## Premises and conventions

The number of equivalent domains follows from comparing two symmetry groups: that of the unreconstructed terrace and that of the reconstructed one. These premises fix both.

1. The unreconstructed terrace is a half-crystal, infinite in the surface plane and terminated at a given atomic layer. All its layers count, not the top layer alone.
2. An in-plane operation $s=\{W|w\}$ acts on the in-plane position as $s:\ r\mapsto Wr+w$, with $W$ orthogonal, and leaves every height unchanged. The operations that map the unreconstructed half-crystal onto itself form the group $S$.
3. The translations in $S$ form the lattice $T=\{n_1a_1+n_2a_2\}$, with integers $n_1,n_2$ and primitive vectors $a_1,a_2$. The linear parts $W$ of all elements of $S$ form the point group $G$.
4. The reconstructed half-crystal is a set of atoms $X$, including the substrate. The elements of $S$ that map $X$ onto itself form the subgroup $R$. Its translations form a two-dimensional lattice $T'=R\cap T$, and its linear parts form the point group $H$.
5. The energy is unchanged by an isometry of the whole half-crystal.

The primitive vectors of $T'$ are $b_i=\sum_j M_{ij}a_j$ with an integer matrix $M$. The cell-area ratio is

$$m=\frac{|b_1\times b_2|}{|a_1\times a_2|}=|\det M| .$$

Both cells are primitive. A centred cell must first be reduced. For $c(2\times2)$ the primitive vectors are $a_1+a_2$ and $a_1-a_2$, so $m=2$, although the conventional cell covers four surface cells.

An **equivalent domain** is a structure $sX$ with $s\in S$. It rests on the same substrate as $X$, because $s$ maps the unreconstructed half-crystal onto itself, and by premise 5 it has the same energy. Two domains are identical if their atoms occupy the same positions. Translated copies therefore count as different domains when they occupy different positions relative to the substrate.

The group $G$ is finite. Each $W\in G$ maps $T$ onto itself and preserves lengths, so it sends $a_1$ and $a_2$ to lattice vectors of unchanged lengths. A lattice has finitely many vectors of a given length, and the two images determine $W$.

## Step 1: domains are cosets

Two operations $s,s'\in S$ produce the same domain exactly when

$$s'X=sX\iff s^{-1}s'X=X\iff s^{-1}s'\in R .$$

This is the condition that $s$ and $s'$ lie in the same left coset of $R$. The number of domains $N$ is therefore the number of these cosets,

$$N=[S:R].$$

It remains to express this index through $m$, $|G|$ and $|H|$. The count is done in two parts: first the domains connected by translations, then the classes that translations do not connect.

## Step 2: the translation lattice has $m$ cosets

The claim is $[T:T']=m$. Write a vector of $T$ as its pair of integer coefficients $(n_1,n_2)$.

Since $T'$ is two-dimensional, it contains vectors with nonzero first coefficient. Let $p$ be the smallest positive first coefficient that occurs in $T'$, and let $c_1=(p,q)$ be a vector of $T'$ that has it. Division with remainder shows that every first coefficient in $T'$ is a multiple of $p$: a nonzero remainder would be a smaller positive first coefficient.

A suitable integer combination of two independent vectors of $T'$ is nonzero and has first coefficient zero. Let $c_2=(0,r)$ be the shortest vector of this kind with $r>0$. By the same division argument, all vectors of $T'$ with first coefficient zero are multiples of $c_2$.

Given any vector of $T'$, subtracting a multiple of $c_1$ makes its first coefficient zero, and the rest is a multiple of $c_2$. Hence $c_1,c_2$ is a basis of $T'$. Two bases of one lattice are related by an integer matrix whose inverse is also an integer matrix, so its determinant is $\pm1$. This gives

$$pr=|\det M|=m .$$

Now take any vector $(n_1,n_2)$ of $T$. Subtracting a multiple of $c_1$ brings the first coefficient into the range $0,\dots,p-1$. Subtracting a multiple of $c_2$ then brings the second into the range $0,\dots,r-1$. Every coset of $T'$ in $T$ thus has a representative among the $pr$ vectors

$$(i,j),\qquad 0\le i<p,\quad 0\le j<r .$$

No two of these vectors lie in the same coset. If their difference were $kc_1+lc_2$, its first coefficient $kp$ would be smaller than $p$ in magnitude, so $k=0$. Its second coefficient would then be $lr$, smaller than $r$ in magnitude, so $l=0$. Therefore

$$[T:T']=pr=m .$$

## Step 3: each domain has $m$ translational variants

Fix a domain $sX$ with $s=\{W|w\}$ and apply a translation $t\in T$. The domain is unchanged exactly when $s^{-1}ts\in R$. Acting on a position $r$, this product gives

$$s^{-1}ts:\quad r\mapsto W^{-1}\big[(Wr+w+t)-w\big]=r+W^{-1}t .$$

It is a translation by $W^{-1}t$, which belongs to $T$ because it is a product of elements of $S$. It belongs to $R$ exactly when $W^{-1}t\in T'$, that is, when $t\in WT'$.

Two translations therefore give the same result on $sX$ exactly when they differ by an element of $WT'$. The map $W$ takes $T$ onto itself and carries the cosets of $T'$ one-to-one onto the cosets of $WT'$. Hence

$$[T:WT']=[T:T']=m .$$

Each domain belongs to a set of $m$ domains, itself included, that differ by translation alone. This set is called a translation class. The argument holds for any $s$, so all translation classes have the same size.

## Step 4: there are $|G|/|H|$ translation classes

Let $s$ and $s'$ have linear parts $W$ and $W'$. Their domains lie in the same translation class exactly when $W$ and $W'$ lie in the same left coset of $H$. Both directions have to be shown.

*From class to coset.* Suppose $s'X=tsX$ for some $t\in T$. Then $(ts)^{-1}s'=\rho$ with $\rho\in R$, so $s'=ts\rho$. A translation has the identity as its linear part. If $V\in H$ is the linear part of $\rho$, comparison of linear parts gives $W'=WV$.

*From coset to class.* Suppose $W'=WV$ with $V\in H$. By the definition of $H$, some $\rho\in R$ has linear part $V$. The operations $s'$ and $s\rho$ then have equal linear parts, so $t=s'(s\rho)^{-1}$ is a translation. It lies in $S$ and hence in $T$. Since $\rho X=X$,

$$s'X=ts\rho X=tsX .$$

The translation classes thus correspond one-to-one to the left cosets $WH$ in $G$. By Lagrange's theorem for finite groups, their number is $|G|/|H|$.

The proof does not require that an operation with linear part $W$ and zero translation exists in $S$. The count therefore also covers surfaces with glide lines.

## Result

Multiplying the number of classes by their common size gives

$$\boxed{N=m\,\frac{|G|}{|H|}}$$

For any given domain, the complete set of $N$ domains divides as follows:

- $m-1$ other domains are obtained from it by a translation;
- $m\left(|G|/|H|-1\right)$ domains require an operation whose linear part lies outside the symmetry of the given domain.

If $H=G$, there is a single translation class and $N=m$. A $7\times7$ reconstruction with $H=G$ has $m=7^2$ and therefore 49 domains, all related by translation.

### Orientations of the superlattice

Different translation classes need not have different superlattices. Let $K$ be the group of all $W\in G$ with $WT'=T'$. Two operations $W,W'\in G$ give the same superlattice exactly when $W^{-1}W'\in K$, so the number of distinct superlattices $WT'$ is $|G|/|K|$.

The group $H$ is contained in $K$. To see this, take $\rho\in R$ with linear part $V$ and $t'\in T'$. The product $\rho t'\rho^{-1}$ is the translation by $Vt'$ and lies in $R$, so $VT'\subseteq T'$. The same argument for $\rho^{-1}$ gives equality. The number of translation classes therefore factorises:

$$\frac{|G|}{|H|}=\frac{|G|}{|K|}\,\frac{|K|}{|H|} .$$

The first factor counts superlattices, and the second counts the translation classes that share one superlattice.

## Illustration: Si(001) $2\times1$ on one terrace

### Symmetry of the terrace

Silicon has the diamond structure (compiled values, Wing 2021). Let $c$ be the cubic lattice parameter, and let the top layer belong to the sublattice whose four bond vectors are

$$\tfrac c4(1,1,1),\quad \tfrac c4(-1,-1,1),\quad \tfrac c4(1,-1,-1),\quad \tfrac c4(-1,1,-1).$$

The other sublattice has the opposite bond vectors. The surface lattice is square, with

$$a_1=\tfrac c2(1,1,0),\qquad a_2=\tfrac c2(-1,1,0).$$

In-plane positions are now given as coefficients $(x,y)$ of $a_1$ and $a_2$. The downward bonds of a top atom have in-plane parts $\pm a_2/2$. Those of an atom one layer below have in-plane parts $\pm a_1/2$, and the two directions alternate from layer to layer. Up to lattice vectors, successive layers therefore lie at

$$(0,0),\quad (0,\tfrac12),\quad (\tfrac12,\tfrac12),\quad (\tfrac12,0),$$

and the sequence then repeats.

An element of $S$ maps each layer onto itself. From the top layer it follows that $w\in T$, so $W$ must map the second layer onto itself up to a lattice vector. Of the eight point operations of a square lattice, the quarter turns and the diagonal mirrors send $(0,\tfrac12)$ to $(\pm\tfrac12,0)$, which is not a second-layer site. The other four are $(x,y)\mapsto(\pm x,\pm y)$, and they preserve every layer. Thus $|G|=4$. A pattern turned by a quarter turn is not an equivalent domain on this terrace.

### Model of the reconstruction

The broken bonds of a top atom have in-plane parts $\pm a_1/2$. In the model, neighbouring top atoms pair along $a_1$, and all deeper atoms keep their bulk positions. One atom of each pair moves from $x=0$ to $x=\delta$ and rises by $\eta$. The other moves from $x=1$ to $x=1-\delta$ and sinks by $\eta$. In units of the surface lattice constant, the assumed displacements are $\delta=$ 0.2 and $\eta=$ 0.1. The pattern repeats with $2a_1$ and $a_2$, so $m=2$.

The group $H$ follows by testing the operations of $S$:

- A shift by an odd multiple of $a_1$ takes the raised atom to $x=1+\delta$, up to a multiple of 2. No raised atom is there, so this shift is not in $R$.
- An operation $x\mapsto -x+n$ with integer $n$ takes the raised atom to $n-\delta$. This is a raised site if $2\delta-n$ is an even integer. Since $0<2\delta<1$, this cannot happen.
- The operation $y\mapsto -y$ preserves the pattern.

Hence $H$ consists of the identity and $y\mapsto-y$, and $|H|=2$. The number of domains in this model is

$$N=2\times\frac{4}{2}=\ $$ 4.

They can be listed by the positions of the two atoms, with $x$ taken modulo 2:

| Operation | $x$ of raised atom | $x$ of lowered atom |
|---|---:|---:|
| identity | 0.2 | 0.8 |
| $x\mapsto x+1$ | 1.2 | 1.8 |
| $x\mapsto -x$ | 1.8 | 1.2 |
| $x\mapsto -x+1$ | 0.8 | 0.2 |

The first two rows form one translation class and the last two form the other. All four elements of $G$ preserve the lattice generated by $2a_1$ and $a_2$, so $K=G$ and both classes share one superlattice.

The division of the four domains into two translation classes is drawn here for $\delta=$ 0.2 and $\eta=$ 0.1, with straight lines joining neighbouring top atoms, so that the peaks are raised atoms and the troughs lowered ones. The domains are offset vertically, with one class in the upper pair of curves and the other in the lower pair. Within each pair a shift by $a_1$ turns one curve into the other, whereas the short, steep segments that join paired atoms fall to the right in the upper class and rise to the right in the lower one.

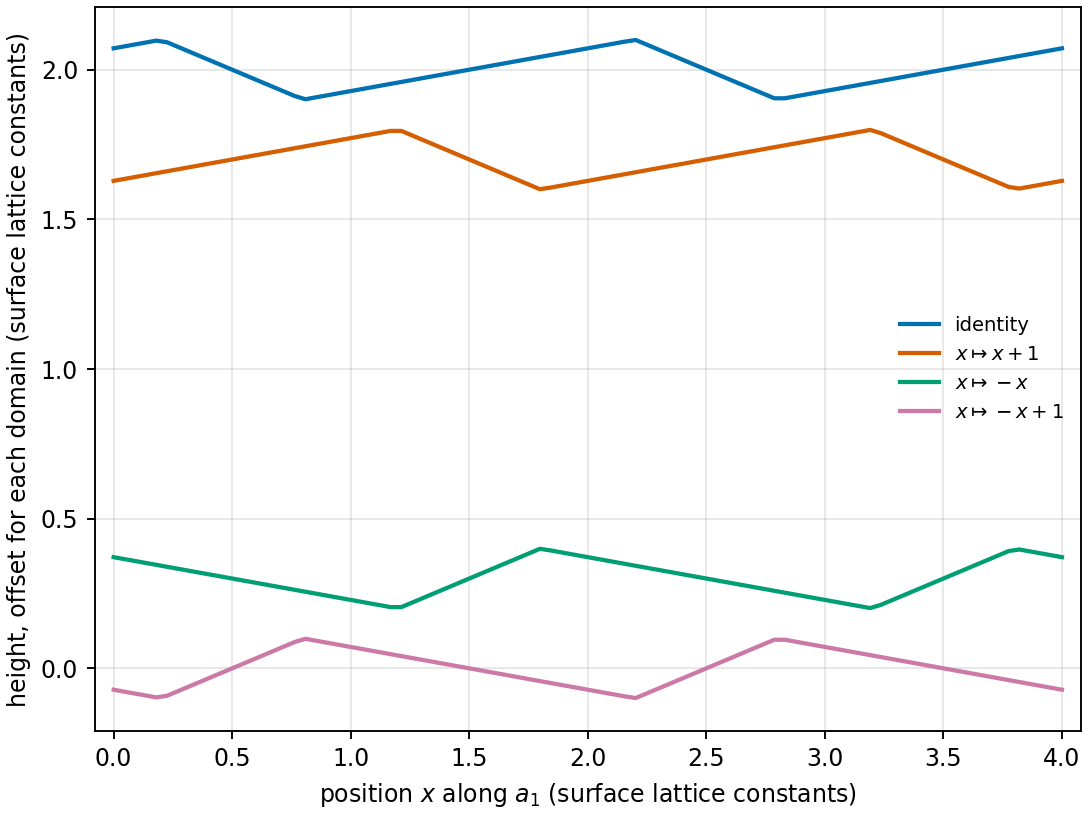

If the pairs are level, $\eta=0$, the operation $x\mapsto -x+1$ exchanges the two atoms of a pair and belongs to $R$. Then $H=G$, and the number of domains on the terrace falls to 2, related by the translation $a_1$.